## Phonon Dyson equation and the adiabatic split of the self-energy

### Premises and conventions

One phonon branch is coupled to independent electrons in a crystal of $N$ cells. Time dependence is $e^{-i\omega t}$, and $i0$ denotes an infinitesimal positive imaginary energy. The Hamiltonian is

$$
H=\sum_{n\mathbf k\sigma}\varepsilon_{n\mathbf k}c^\dagger_{n\mathbf k\sigma}c_{n\mathbf k\sigma}
+\sum_{\mathbf q}\hbar\omega_0\left(b^\dagger_{\mathbf q}b_{\mathbf q}+\tfrac12\right)
+\frac1{\sqrt N}\sum_{\mathbf q}F_{\mathbf q}A_{\mathbf q},
$$

$$
A_{\mathbf q}=b_{\mathbf q}+b^\dagger_{-\mathbf q},\qquad
F_{\mathbf q}=\sum_{mn\mathbf k\sigma}g_{mn}(\mathbf k,\mathbf q)\,c^\dagger_{m\mathbf k+\mathbf q\sigma}c_{n\mathbf k\sigma}.
$$

The bare frequency $\omega_0$ belongs to wavevector $\mathbf q$ and equals that at $-\mathbf q$. It contains every contribution to the lattice stiffness except the response of the electrons written in $H$. Since $A_{\mathbf q}^\dagger=A_{-\mathbf q}$, hermiticity of $H$ requires $F_{\mathbf q}^\dagger=F_{-\mathbf q}$.

With $M$ the mass belonging to the normal coordinate, the coupling is

$$
g_{mn}(\mathbf k,\mathbf q)=\sqrt{\frac{\hbar}{2M\omega_0}}\;d_{mn}(\mathbf k,\mathbf q),
$$

where $d_{mn}$ is the matrix element of the potential change per unit normal coordinate and does not depend on the phonon frequency.

Four further premises are used:

1. The response is linear, and $\langle A_{\mathbf q}\rangle=0$ in equilibrium.
2. In the electronic equation of motion, averages of the form $\langle c^\dagger c\,A\rangle$ are replaced by $\langle c^\dagger c\rangle\langle A\rangle$. This gives the self-energy of second order in $g$.
3. The equilibrium occupations are Fermi functions $f_{n\mathbf k}$, equal for both spins.
4. The self-energy does not mix the chosen branch with another one.

### Equation of motion of the phonon

A weak external drive $\sum_{\mathbf q'}J_{\mathbf q'}(t)A_{-\mathbf q'}$ is added, with $J_{-\mathbf q'}=J_{\mathbf q'}^*$. Let $P_{\mathbf q}=b_{\mathbf q}-b^\dagger_{-\mathbf q}$. The boson commutators give

$$
[A_{\mathbf q},A_{\mathbf q'}]=0,\qquad [P_{\mathbf q},A_{\mathbf q'}]=2\,\delta_{\mathbf q',-\mathbf q}.
$$

The second relation holds because $b_{\mathbf q}$ and $-b^\dagger_{-\mathbf q}$ each contribute one. The Heisenberg equations are therefore

$$
i\hbar\dot A_{\mathbf q}=\hbar\omega_0P_{\mathbf q},\qquad
i\hbar\dot P_{\mathbf q}=\hbar\omega_0A_{\mathbf q}+2\left(\frac{F_{-\mathbf q}}{\sqrt N}+J_{\mathbf q}\right).
$$

For averages at frequency $\omega$, the operator $i\hbar\,d/dt$ becomes $\hbar\omega$. Eliminating $\langle P_{\mathbf q}\rangle$ yields

$$
(\omega^2-\omega_0^2)\langle A_{\mathbf q}\rangle
=\frac{2\omega_0}{\hbar}\left(\frac{\langle F_{-\mathbf q}\rangle}{\sqrt N}+J_{\mathbf q}\right).
\tag{1}
$$

### Response of the electrons

The average needed in (1) is built from $\rho_{nm}=\langle c^\dagger_{n\mathbf k\sigma}c_{m\mathbf k+\mathbf q\sigma}\rangle$. For two different states, abbreviated $n$ and $m$,

$$
[c_n^\dagger c_m,\,c_m^\dagger c_n]=c_n^\dagger c_n-c_m^\dagger c_m .
$$

To first order in $\langle A_{\mathbf q}\rangle$ the equilibrium averages are diagonal, so no other coupling term contributes. Hence

$$
(\hbar\omega+\varepsilon_{n\mathbf k}-\varepsilon_{m\mathbf k+\mathbf q}+i0)\,\rho_{nm}
=\frac{g_{mn}(\mathbf k,\mathbf q)}{\sqrt N}\,(f_{n\mathbf k}-f_{m\mathbf k+\mathbf q})\langle A_{\mathbf q}\rangle .
$$

The term $i0$ expresses that the drive was switched on slowly from zero in the distant past.

Because $F_{-\mathbf q}=F_{\mathbf q}^\dagger$, its average is the sum of $g_{mn}^*\rho_{nm}$. The spin sum supplies a factor 2, and

$$
\frac{\langle F_{-\mathbf q}\rangle}{\sqrt N}=\Pi(\mathbf q,\omega)\langle A_{\mathbf q}\rangle,
$$

$$
\Pi(\mathbf q,\omega)=\frac2N\sum_{mn\mathbf k}|g_{mn}(\mathbf k,\mathbf q)|^2
\frac{f_{n\mathbf k}-f_{m\mathbf k+\mathbf q}}{\hbar\omega+\varepsilon_{n\mathbf k}-\varepsilon_{m\mathbf k+\mathbf q}+i0}.
\tag{2}
$$

### Dyson equation

Define the retarded phonon function by $\langle A_{\mathbf q}\rangle=D\,J_{\mathbf q}$. Without coupling, (1) gives

$$
D_0(\omega)=\frac{2\omega_0/\hbar}{\omega^2-\omega_0^2},
$$

with $\omega$ approached from the upper half-plane. With coupling, (1) and (2) give

$$
D=\frac{2\omega_0/\hbar}{\omega^2-\omega_0^2-2\omega_0\Pi(\mathbf q,\omega)/\hbar},
\qquad D^{-1}=D_0^{-1}-\Pi .
$$

Multiplying the last relation by $D_0$ from the left and by $D$ from the right produces the Dyson equation

$$
D=D_0+D_0\,\Pi\,D .
$$

Its poles satisfy

$$
\omega^2=\omega_0^2+\frac{2\omega_0}{\hbar}\,\Pi(\mathbf q,\omega).
\tag{3}
$$

A damped pole lies in the lower half-plane. There $\Pi$ means the analytic continuation of (2) from the upper half-plane through the real axis.

### Static part and adiabatic frequency

At $\omega=0$, each term of (2) contains the quotient $(f_n-f_m)/(\varepsilon_n-\varepsilon_m)$. At equal energies this quotient takes its limiting value $f'(\varepsilon_n)$. The delta function arising from $i0$ is multiplied by $f_n-f_m=0$. Thus $\Pi(\mathbf q,0)$ is real. It is also non-positive, because $f$ decreases with energy. At $\mathbf q=0$ the static value is defined as the limit of $\Pi(\mathbf q,0)$ for $\mathbf q\to0$.

Define

$$
\omega_A^2=\omega_0^2+\frac{2\omega_0}{\hbar}\Pi(\mathbf q,0),
\tag{4}
$$

and assume $\omega_A^2>0$, so that the lattice is stable. A static drive gives $D(0)=-2\omega_0/(\hbar\omega_A^2)$. The frequency $\omega_A$ therefore measures the stiffness against a displacement to which the electrons have fully adjusted. This is the adiabatic frequency. Subtracting (4) from (3) leaves

$$
\omega^2=\omega_A^2+\frac{2\omega_0}{\hbar}\left[\Pi(\mathbf q,\omega)-\Pi(\mathbf q,0)\right].
\tag{5}
$$

The prefactor still contains the bare frequency, as does $g$. To remove both, define the coupling with the adiabatic zero-point amplitude,

$$
g^A_{mn}=\sqrt{\frac{\hbar}{2M\omega_A}}\,d_{mn},\qquad
\omega_0|g_{mn}|^2=\omega_A|g^A_{mn}|^2 .
$$

Let $\Pi^A$ be expression (2) with $g^A$ in place of $g$. Then $\omega_0\Pi=\omega_A\Pi^A$ at every frequency, and (5) becomes

$$
\boxed{\;\omega^2=\omega_A^2+\frac{2\omega_A}{\hbar}\,\Delta(\omega),\qquad
\Delta(\omega)=\Pi^A(\mathbf q,\omega)-\Pi^A(\mathbf q,0)\;}
\tag{6}
$$

The self-energy is thus split as $\Pi^A(\mathbf q,\omega)=\Pi^A(\mathbf q,0)+\Delta(\omega)$. The static part is already contained in $\omega_A$, and the non-adiabatic part $\Delta$ moves and broadens the mode about $\omega_A$.

With $E=\varepsilon_{m\mathbf k+\mathbf q}-\varepsilon_{n\mathbf k}$, the identity

$$
\frac1{\hbar\omega-E}+\frac1E=\frac{\hbar\omega}{E(\hbar\omega-E)}
$$

gives the non-adiabatic part as a single sum,

$$
\Delta(\omega)=\frac2N\sum_{mn\mathbf k}|g^A_{mn}|^2\,
\frac{f_{n\mathbf k}-f_{m\mathbf k+\mathbf q}}{E}\;
\frac{\hbar\omega}{\hbar\omega-E+i0}.
\tag{7}
$$

### Shift and half width for a small correction

Write $\hbar\omega=\hbar\omega_A+\epsilon$, and let $\Delta'$ be the derivative of $\Delta$ with respect to $\hbar\omega$. Provided $\Delta$ is analytic near $\omega_A$, dividing (6) by $2\omega_A/\hbar$ and expanding gives

$$
\epsilon+\frac{\epsilon^2}{2\hbar\omega_A}=\Delta(\omega_A)+\epsilon\,\Delta'(\omega_A)+\dots
$$

Since $\Delta$ is proportional to $|g^A|^2$, solving order by order in $|g^A|^2$ yields

$$
\epsilon=\Delta(\omega_A)\left[1+\Delta'(\omega_A)-\frac{\Delta(\omega_A)}{2\hbar\omega_A}+\dots\right].
\tag{8}
$$

The second-order terms written in (8) are small compared with the first-order term when $|\Delta|\ll\hbar\omega_A$ and $|\Delta'|\ll1$. To first order in $|g^A|^2$, the energy shift and the half width are

$$
\delta E=\mathrm{Re}\left[\Pi^A(\mathbf q,\omega_A)-\Pi^A(\mathbf q,0)\right],\qquad
\gamma=-\,\mathrm{Im}\,\Pi^A(\mathbf q,\omega_A).
\tag{9}
$$

The static part is absent from $\gamma$ because it is real. The sign of $\gamma$ follows from $\mathrm{Im}\,(x+i0)^{-1}=-\pi\delta(x)$:

$$
\gamma=\frac{2\pi}{N}\sum_{mn\mathbf k}|g^A_{mn}|^2(f_{n\mathbf k}-f_{m\mathbf k+\mathbf q})\,
\delta(\hbar\omega_A+\varepsilon_{n\mathbf k}-\varepsilon_{m\mathbf k+\mathbf q})\ge0 .
$$

The delta function selects final states above the initial ones by $\hbar\omega_A>0$, for which $f_n\ge f_m$.

The name "half width" is justified by the line shape. The phonon function belonging to the rescaled amplitude is $D^A=(\omega_A/\omega_0)D$. Near $\omega_A$, with $\omega+\omega_A$ replaced by $2\omega_A$ and $\Delta(\omega)$ by $\Delta(\omega_A)$,

$$
D^A\simeq\frac1{\hbar\omega-\hbar\omega_A-\delta E+i\gamma},\qquad
-\mathrm{Im}\,D^A\simeq\frac{\gamma}{(\hbar\omega-\hbar\omega_A-\delta E)^2+\gamma^2}.
$$

This Lorentzian falls to half its maximum at a distance $\gamma$ from its centre. Its full width is $2\gamma$.

### Illustration: an $E_{2g}$ mode in a model wiring metal

Consider a model hexagonal close-packed wiring metal with two atoms per cell, each given the atomic mass of ruthenium, $M=$ 101.07 amu. In the $E_{2g}$ mode the two atoms move oppositely in the basal plane, with displacements $\pm Q/\sqrt2$. The kinetic energy per cell is then $M\dot Q^2/2$, so $M$ is the mass in $g^A$.

The model has one band with constant density of states $N_F$ (both spins, per cell) and isotropic, energy-independent velocity $v$. The wavevector $\mathbf q$ lies along the hexagonal axis and is small enough that $E=\hbar vq\mu$, where $\mu=\cos\theta$ is measured from that axis. The coupling is taken at its $\mathbf q\to0$ value, with the $E_{2g}$ angular form

$$
d_{\mathbf k}=\sqrt{\tfrac{15}{4}}\;d\,\sin^2\theta\cos2\varphi .
$$

Its mean square over the sphere is $d^2$. The partner mode has $\sin2\varphi$ in place of $\cos2\varphi$. The product of the two forms averages to zero over $\varphi$, so the self-energy does not mix the partners.

**Energy integral.** For a Fermi function at any temperature,

$$
\int_{-\infty}^{\infty}[f(\varepsilon)-f(\varepsilon+E)]\,d\varepsilon=E .
$$

This cancels the denominator $E$ in (7).

**Angular integral.** Averaging $d_{\mathbf k}^2$ over $\varphi$ leaves the weight $\tfrac{15}{16}(1-\mu^2)^2$, normalised on $-1<\mu<1$. With $g^2=\hbar d^2/(2M\omega_A)$ and $a=\omega/(vq)$,

$$
\Pi^A(\mathbf q,0)=-N_Fg^2,\qquad
\Delta=N_Fg^2\,\mathcal J(a),\qquad
\mathcal J(a)=\frac{15}{16}\int_{-1}^{1}\frac{a\,(1-\mu^2)^2}{a-\mu+i0}\,d\mu .
$$

To integrate, write $(1-\mu^2)^2=(1-a^2)^2-[(1-a^2)^2-(1-\mu^2)^2]$. The bracket is divisible by $a-\mu$, and the integral of the quotient is $2a^3-10a/3$. Therefore

$$
\mathrm{Re}\,\mathcal J=\frac{15a}{16}\left[(1-a^2)^2\ln\left|\frac{1+a}{1-a}\right|+\frac{10a}{3}-2a^3\right],
$$

$$
\mathrm{Im}\,\mathcal J=-\frac{15\pi}{16}\,a(1-a^2)^2\quad(0<a<1),
$$

and $\mathrm{Im}\,\mathcal J=0$ for $a\ge1$.

**Numbers.** The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| $\hbar\omega_A$ | 25 meV |
| $v$ | 5 × 10⁵ m/s |
| $q$ | 0.15 nm⁻¹ |
| $N_F$ | 1.5 eV⁻¹ per cell |
| $d$ | 1 eV/Å |

They give $g=$ 28.8 meV, $N_Fg^2=$ 1.24 meV and $a=$ 0.506 at $\omega=\omega_A$. Since $a<1$, some electrons can absorb the phonon. The two parts of the self-energy are:

| Part | Real part (meV) | Imaginary part (meV) |
|---|---|---|
| static, $\Pi^A(\mathbf q,0)$ | −1.24 | 0 |
| non-adiabatic, $\Delta(\omega_A)$ | 1.20 | −1.02 |

By (9), the mode of this model is shifted upward from its adiabatic energy by 1.20 meV, to 26.2 meV, with a half width of 1.02 meV. The second-order terms in the bracket of (8) have a combined modulus of 0.0562, which is below one tenth.

For $q\to0$ at fixed $\omega$, $a\to\infty$ and $\mathcal J\to1$. Equation (6) then gives $\omega^2=\omega_A^2+2\omega_AN_Fg^2/\hbar=\omega_0^2$. In this model the non-adiabatic part cancels the static softening in that limit, and the undamped mode returns to its bare energy of 26.2 meV.

The half width vanishes for $q$ below $\omega_A/v=$ 0.0760 nm⁻¹, where no electron can absorb the phonon, whereas the shift stays finite and tends to $N_Fg^2$ as $q\to0$. Both curves are the first-order results (9) as functions of $q$, with $\hbar\omega_A=$ 25 meV, $v=$ 5 × 10⁵ m/s, $N_F=$ 1.5 eV⁻¹ per cell and $d=$ 1 eV/Å held fixed. The shift is largest somewhat above the threshold and falls below the half width at larger $q$.

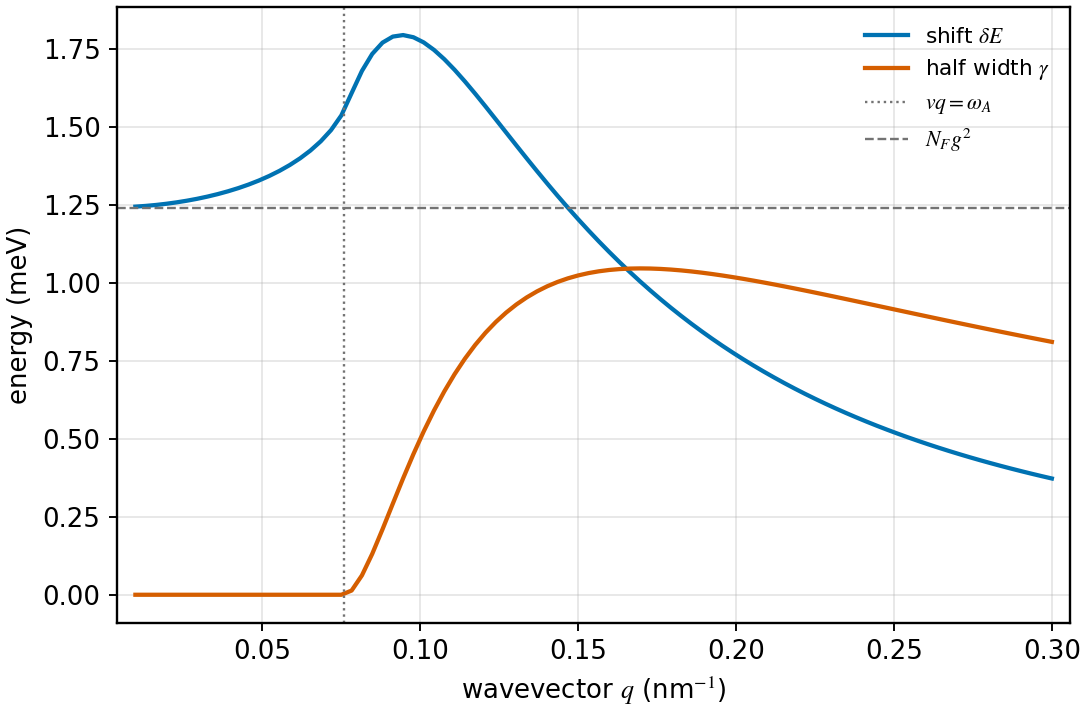

